# Refractive-index change from a change in absorption spectrum

Dear colleague,

When the O-H band near 1400 nm is removed from a deposited silica film, the refractive index changes at other wavelengths too. Causality fixes that change once the change of the absorption spectrum is known. With $\Delta$ meaning "after removal minus before removal", the relation is

$$\Delta n(\omega)=\frac{c}{\pi}\,P\!\int_0^\infty\frac{\Delta\alpha(w)}{w^2-\omega^2}\,dw ,\qquad \omega>0 .$$

Here $c$ is the vacuum speed of light, $\alpha$ is the power absorption coefficient, $\omega$ and $w$ are angular frequencies, and $P$ is the principal value: an interval $(\omega-\delta,\omega+\delta)$ is cut out and $\delta\to0^+$. I derive the relation first and then apply it to a model of your film.

## Premises and conventions

Fields vary as $e^{-i\omega t}$. In each of its two states the glass is homogeneous, isotropic, nonmagnetic, linear, local and constant in time. Its polarization follows the electric field through a real response function $\chi(t)$ that vanishes for $t<0$. The relative permittivity is therefore

$$\varepsilon(\omega)=1+\hat\chi(\omega),\qquad \hat\chi(\omega)=\int_0^\infty \chi(t)\,e^{i\omega t}\,dt .$$

I assume three things of each state:

1. **Smooth response.** $\chi(0)=0$, and $\chi$, $t\chi$, $\chi'$ and $\chi''$ are integrable on $t\ge0$.
2. **Absorption.** $\operatorname{Im}\varepsilon(\omega)>0$ for every real $\omega>0$.
3. **Forward wave.** The complex index $N=n+i\kappa$ satisfies $N^2=\varepsilon$, and the root is the one with $N\to1$ as $\omega\to\infty$.

A plane wave travelling towards $+z$ is $e^{i\omega(Nz/c-t)}$. Its intensity varies as $e^{-2\omega\kappa z/c}$, so

$$\alpha(\omega)=\frac{2\omega\,\kappa(\omega)}{c}.$$

## The permittivity in the upper half plane

For $\operatorname{Im}\omega>0$ the factor $e^{i\omega t}$ decays with $t$. The integral for $\hat\chi$ then converges and may be differentiated with respect to $\omega$, so $\varepsilon$ is analytic there. Integrability of $\chi$ makes it continuous down to the real axis, and integrability of $t\chi$ makes it continuously differentiable along that axis.

Next I need its decay. Since $\chi$, $\chi'$ and $\chi''$ are integrable, $\chi$ and $\chi'$ tend to zero at late times. Two integrations by parts, with $\chi(0)=0$, give

$$\hat\chi(\omega)=-\frac{1}{\omega^2}\left[\chi'(0)+\int_0^\infty\chi''(t)\,e^{i\omega t}\,dt\right].$$

Because $|e^{i\omega t}|\le1$ in the closed upper half plane,

$$|\hat\chi(\omega)|\le\frac{K}{|\omega|^2},\qquad K=|\chi'(0)|+\int_0^\infty|\chi''(t)|\,dt .$$

To take a square root of $\varepsilon$ without meeting a branch point, I must show that $\varepsilon$ has no zero. Consider

$$u(\omega)=\operatorname{Im}\,[\omega\hat\chi(\omega)] .$$

This function is harmonic in the upper half plane. On the real axis it equals $\omega\operatorname{Im}\varepsilon(\omega)$. That is positive for $\omega>0$ by premise 2. It is also positive for $\omega<0$, because the reality of $\chi$ makes $\operatorname{Im}\varepsilon$ odd. At $\omega=0$ it vanishes.

On a semicircle of radius $R$ the decay bound gives $u\ge-K/R$. The minimum principle for harmonic functions carries this bound to the interior of the half disc. Letting $R\to\infty$ gives $u\ge0$ throughout the upper half plane. Hence

$$\operatorname{Im}\,[\omega\varepsilon(\omega)]=\operatorname{Im}\omega+u(\omega)>0\qquad(\operatorname{Im}\omega>0),$$

and $\varepsilon$ cannot vanish there.

On the real axis away from the origin, $\operatorname{Im}\varepsilon\ne0$ excludes a zero. At the origin, set $\omega=iy$ with $y>0$. Then $u(iy)=y\hat\chi(iy)\ge0$, so $\hat\chi(iy)\ge0$. Continuity gives $\varepsilon(0)\ge1$. Thus $\varepsilon$ has no zero in the closed upper half plane.

## From permittivity to refractive index

The upper half plane is simply connected and $\varepsilon$ is analytic and nonzero in it. An analytic square root therefore exists, and its sign is fixed by $N\to1$ at infinity. Since $\varepsilon\neq0$ on the real axis, $N$ is continuous up to that axis and continuously differentiable along it.

This root is the one that describes your absorbing film. For real $\omega>0$, $\varepsilon$ stays in the open upper half of its own complex plane. Its root with positive real part also has positive imaginary part, is continuous in $\omega$, and tends to 1. It is therefore $N(\omega)$, with $n>0$ and $\kappa>0$, and the forward wave is attenuated.

The decay of $N-1$ follows from

$$N-1=\frac{\varepsilon-1}{N+1}.$$

For sufficiently large $|\omega|$ we have $|N+1|\ge1$, so $|N-1|\le K/|\omega|^2$.

Finally, reality of $\chi$ gives $\varepsilon(-\omega^*)=\varepsilon(\omega)^*$. The functions $N(\omega)$ and $N(-\omega^*)^*$ are both analytic roots of $\varepsilon(\omega)$ that tend to 1, so they are equal. On the real axis this means

$$n(-\omega)=n(\omega),\qquad \kappa(-\omega)=-\kappa(\omega).$$

## The contour integral

Let $N_1$ be the index before removal, $N_2$ the index after removal, and $\Delta N=N_2-N_1=\Delta n+i\Delta\kappa$. This difference inherits the analyticity and the symmetry. At large $|\omega|$ it is bounded by $K_\Delta/|\omega|^2$, where $K_\Delta$ is the sum of the two constants $K$.

Fix a real $\omega>0$ and integrate $\Delta N(w)/(w-\omega)$ around this closed path:

- along the real axis from $-R$ to $\omega-\delta$;
- over the pole on a small semicircle of radius $\delta$ in the upper half plane;
- along the real axis from $\omega+\delta$ to $R$;
- back on the large semicircle of radius $R$ in the upper half plane.

The integrand is analytic inside the path and continuous on it, so Cauchy's theorem makes the total zero.

On the large semicircle the integrand is at most $K_\Delta/[R^2(R-\omega)]$ and the length is $\pi R$. This part vanishes as $R\to\infty$.

On the small semicircle put $w=\omega+\delta e^{i\theta}$, with $\theta$ running from $\pi$ to $0$. Then $dw/(w-\omega)=i\,d\theta$, and continuity gives

$$\int_\pi^0\Delta N(\omega+\delta e^{i\theta})\,i\,d\theta\;\longrightarrow\;-i\pi\,\Delta N(\omega)\qquad(\delta\to0^+).$$

The remaining two pieces form the principal value. Therefore

$$P\!\int_{-\infty}^{\infty}\frac{\Delta N(w)}{w-\omega}\,dw=i\pi\,\Delta N(\omega).$$

The right-hand side is $i\pi\Delta n-\pi\Delta\kappa$. Equating imaginary parts gives

$$\Delta n(\omega)=\frac1\pi\,P\!\int_{-\infty}^{\infty}\frac{\Delta\kappa(w)}{w-\omega}\,dw .$$

## Positive frequencies and absorption

In the part with $w<0$, replace $w$ by $-w$ and use the oddness of $\Delta\kappa$:

$$\int_{-\infty}^0\frac{\Delta\kappa(w)}{w-\omega}\,dw=\int_0^\infty\frac{-\Delta\kappa(w)}{-w-\omega}\,dw=\int_0^\infty\frac{\Delta\kappa(w)}{w+\omega}\,dw .$$

The two kernels add to

$$\frac1{w-\omega}+\frac1{w+\omega}=\frac{2w}{w^2-\omega^2},$$

and hence

$$\Delta n(\omega)=\frac2\pi\,P\!\int_0^\infty\frac{w\,\Delta\kappa(w)}{w^2-\omega^2}\,dw .$$

The definition of $\alpha$ gives $w\,\Delta\kappa(w)=c\,\Delta\alpha(w)/2$. Substitution yields

$$\boxed{\;\Delta n(\omega)=\frac c\pi\,P\!\int_0^\infty\frac{\Delta\alpha(w)}{w^2-\omega^2}\,dw\;}$$

which is the stated relation. The integral converges at its upper end because $\Delta\alpha=O(1/w)$ there. Its principal value exists because $\Delta\alpha$ is differentiable at $\omega$.

## Forms suited to your data

**Wavelength.** Let $\lambda=2\pi c/\omega$ and $\lambda'=2\pi c/w$ be vacuum wavelengths, and regard $\Delta\alpha$ as a function of $\lambda'$. Then $|dw|=2\pi c\,d\lambda'/\lambda'^2$ and

$$w^2-\omega^2=4\pi^2c^2\,\frac{\lambda^2-\lambda'^2}{\lambda^2\lambda'^2}.$$

The relation becomes

$$\Delta n(\lambda)=\frac{\lambda^2}{2\pi^2}\,P\!\int_0^\infty\frac{\Delta\alpha(\lambda')}{\lambda^2-\lambda'^2}\,d\lambda' .$$

A symmetric cut in $w$ becomes a cut in $\lambda'$ that is symmetric up to lengths of order $\delta^2$. The integrand there is of order $1/\delta$, so the mismatch vanishes with $\delta$.

**No singularity.** An antiderivative of $1/(w^2-\omega^2)$ is $(2\omega)^{-1}\ln|(w-\omega)/(w+\omega)|$. With the interval of half-width $\delta$ cut out, it gives

$$\frac1{2\omega}\ln\frac{2\omega+\delta}{2\omega-\delta}\;\longrightarrow\;0 .$$

So $P\int_0^\infty dw/(w^2-\omega^2)=0$, and the constant $\Delta\alpha(\omega)$ may be subtracted in the numerator:

$$\Delta n(\omega)=\frac c\pi\int_0^\infty\frac{\Delta\alpha(w)-\Delta\alpha(\omega)}{w^2-\omega^2}\,dw .$$

The integrand now has a finite limit at $w=\omega$, so an ordinary integral suffices.

**One index reading as an anchor.** Suppose you also measure $\Delta n$ at a frequency $\omega_1$. Subtracting the relation at $\omega_1$ from the relation at $\omega$ gives

$$\Delta n(\omega)-\Delta n(\omega_1)=\frac{c\,(\omega^2-\omega_1^2)}{\pi}\,P\!\int_0^\infty\frac{\Delta\alpha(w)\,dw}{(w^2-\omega^2)(w^2-\omega_1^2)},$$

with both poles treated by principal value. Let $w_m$ be the highest frequency you measured, above both $\omega$ and $\omega_1$. The extra factor $|\omega^2-\omega_1^2|/(w^2-\omega_1^2)$ is at most $|\omega^2-\omega_1^2|/(w_m^2-\omega_1^2)$ for $w\ge w_m$. The region above $w_m$ therefore enters this difference with at most that fraction of

$$\frac c\pi\int_{w_m}^\infty\frac{|\Delta\alpha(w)|}{w^2-\omega^2}\,dw .$$

## A removed band in closed form

For the illustration I take a model band with centre $w_0$, peak absorption $\alpha_0$ and width parameter $\gamma$. Its removal changes the absorption by

$$\Delta\alpha(w)=-\alpha_0\,\frac{\gamma^2w^2}{(w_0^2-w^2)^2+\gamma^2w^2}.$$

Introduce $x=w/w_0$, $s=\omega/w_0$ and $g=\gamma/w_0$, and write

$$D(x)=(1-x^2)^2+g^2x^2,\qquad f(x)=\frac{g^2x^2}{D(x)}=\frac{g^2}{(x-1/x)^2+g^2}.$$

The last form shows that $f$ has its maximum, 1, at $x=1$. It falls to one half where $|x-1/x|=g$, that is, at

$$x_\pm=\sqrt{1+g^2/4}\pm g/2 ,\qquad x_+x_-=1 .$$

If $\lambda_0=2\pi c/w_0$ is the central wavelength, the full width at half maximum in wavelength is

$$\delta\lambda=\lambda_0\left(\frac1{x_-}-\frac1{x_+}\right)=\lambda_0(x_+-x_-)=\lambda_0\,g .$$

So $g=\delta\lambda/\lambda_0$.

The nonsingular form of the relation now reads

$$\Delta n=-\frac{c\,\alpha_0}{\pi w_0}\int_0^\infty\frac{f(x)-f(s)}{x^2-s^2}\,dx .$$

Over the common denominator $D(x)D(s)$ the terms in $g^4x^2s^2$ cancel, and the numerator of $f(x)-f(s)$ is

$$g^2\left[x^2(1-s^2)^2-s^2(1-x^2)^2\right]=g^2(x^2-s^2)(1-x^2s^2).$$

The factor $x^2-s^2$ cancels, leaving

$$\int_0^\infty\frac{f(x)-f(s)}{x^2-s^2}\,dx=\frac{g^2}{D(s)}\left[\int_0^\infty\frac{dx}{D(x)}-s^2\int_0^\infty\frac{x^2\,dx}{D(x)}\right].$$

The substitution $x\to1/x$ turns the first integral on the right into the second, so both have the same value $J$. Adding them and putting $v=x-1/x$, with $dv=(1+1/x^2)\,dx$, gives

$$2J=\int_0^\infty\frac{1+1/x^2}{(x-1/x)^2+g^2}\,dx=\int_{-\infty}^{\infty}\frac{dv}{v^2+g^2}=\frac\pi g .$$

With $J=\pi/(2g)$,

$$\Delta n=-\frac{c\,\alpha_0\,g}{2w_0}\,\frac{1-s^2}{D(s)} .$$

Since $c/w_0=\lambda_0/2\pi$ and $\lambda_0g=\delta\lambda$, this becomes

$$\Delta n(\lambda)=-\frac{\alpha_0\,\delta\lambda}{4\pi}\,\frac{1-s^2}{(1-s^2)^2+g^2s^2},\qquad s=\frac{\lambda_0}{\lambda},\quad g=\frac{\delta\lambda}{\lambda_0}.$$

Removing the band lowers the index on its long-wavelength side, where $s<1$, and raises it on its short-wavelength side, where $s>1$. At the centre the change is zero.

## Numerical illustration: the O-H band

Take a model silica film whose O-H band is centred at $\lambda_0$ = 1400 nm. I assume a peak absorption of 1 dB/cm and a full width at half maximum of $\delta\lambda$ = 40 nm. I also assume that the band disappears completely and that the absorption of the film is otherwise unchanged.

An attenuation of $A$ decibels per unit length means $A=(10/\ln10)\,\alpha$, so

$$\alpha_0=\frac{\ln10}{10}\,A .$$

This gives $\alpha_0$ = 23.0 m$^{-1}$. The relative width is $g$ = 0.0286.

For a signal at 1550 nm, $s$ = 0.903, and the closed form gives

$\Delta n$ = −3.90 × 10⁻⁷.

At 1310 nm, on the other side of the band, the same film has

$\Delta n$ = 4.93 × 10⁻⁷.

For a plane wave at 1550 nm that travels a distance $L$ = 10 cm entirely within the film, the phase change is

$$\Delta\phi=\frac{2\pi L\,\Delta n}{\lambda},$$

which amounts to −0.158 rad. The negative sign means that the wave accumulates less phase after the band is removed.

Across the band, $\Delta n$ passes from a maximum on the short-wavelength side through zero at $\lambda_0$ to a minimum on the long-wavelength side, while $\Delta\kappa$ has a single dip around the centre. The curves show $\Delta n$ and $\Delta\kappa=\lambda\,\Delta\alpha/4\pi$ for the model film against the vacuum wavelength, with $\lambda_0$ = 1400 nm, $\delta\lambda$ = 40 nm and a peak absorption of 1 dB/cm held fixed.

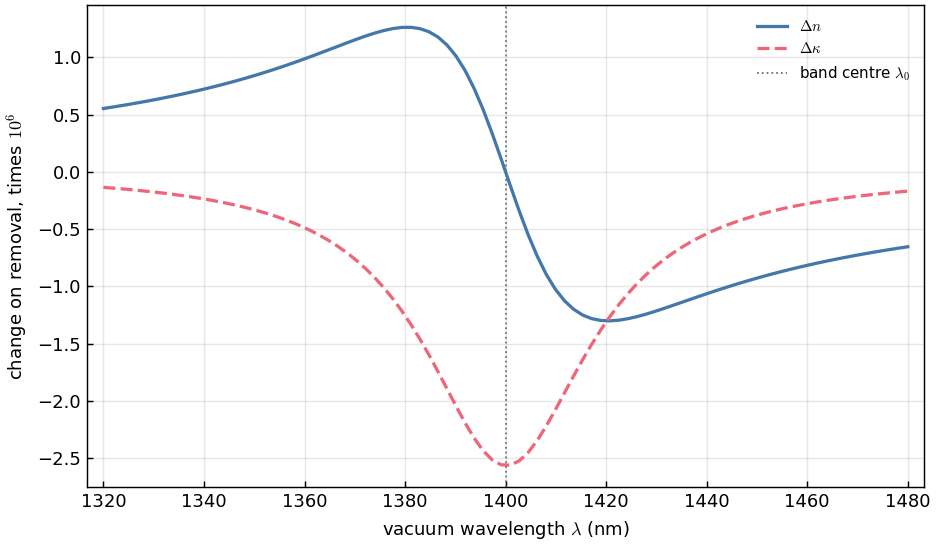

These values belong to the model film, since its peak absorption and width are assumed. At fixed $\lambda_0$, $\lambda$ and $\delta\lambda$, the index change is proportional to $\alpha_0$, so you can rescale it with your own measured peak. If the treatment changes the absorption at other frequencies as well, the linearity of the integral tells you what to do: evaluate the contribution of each additional change and add it to the value for this band.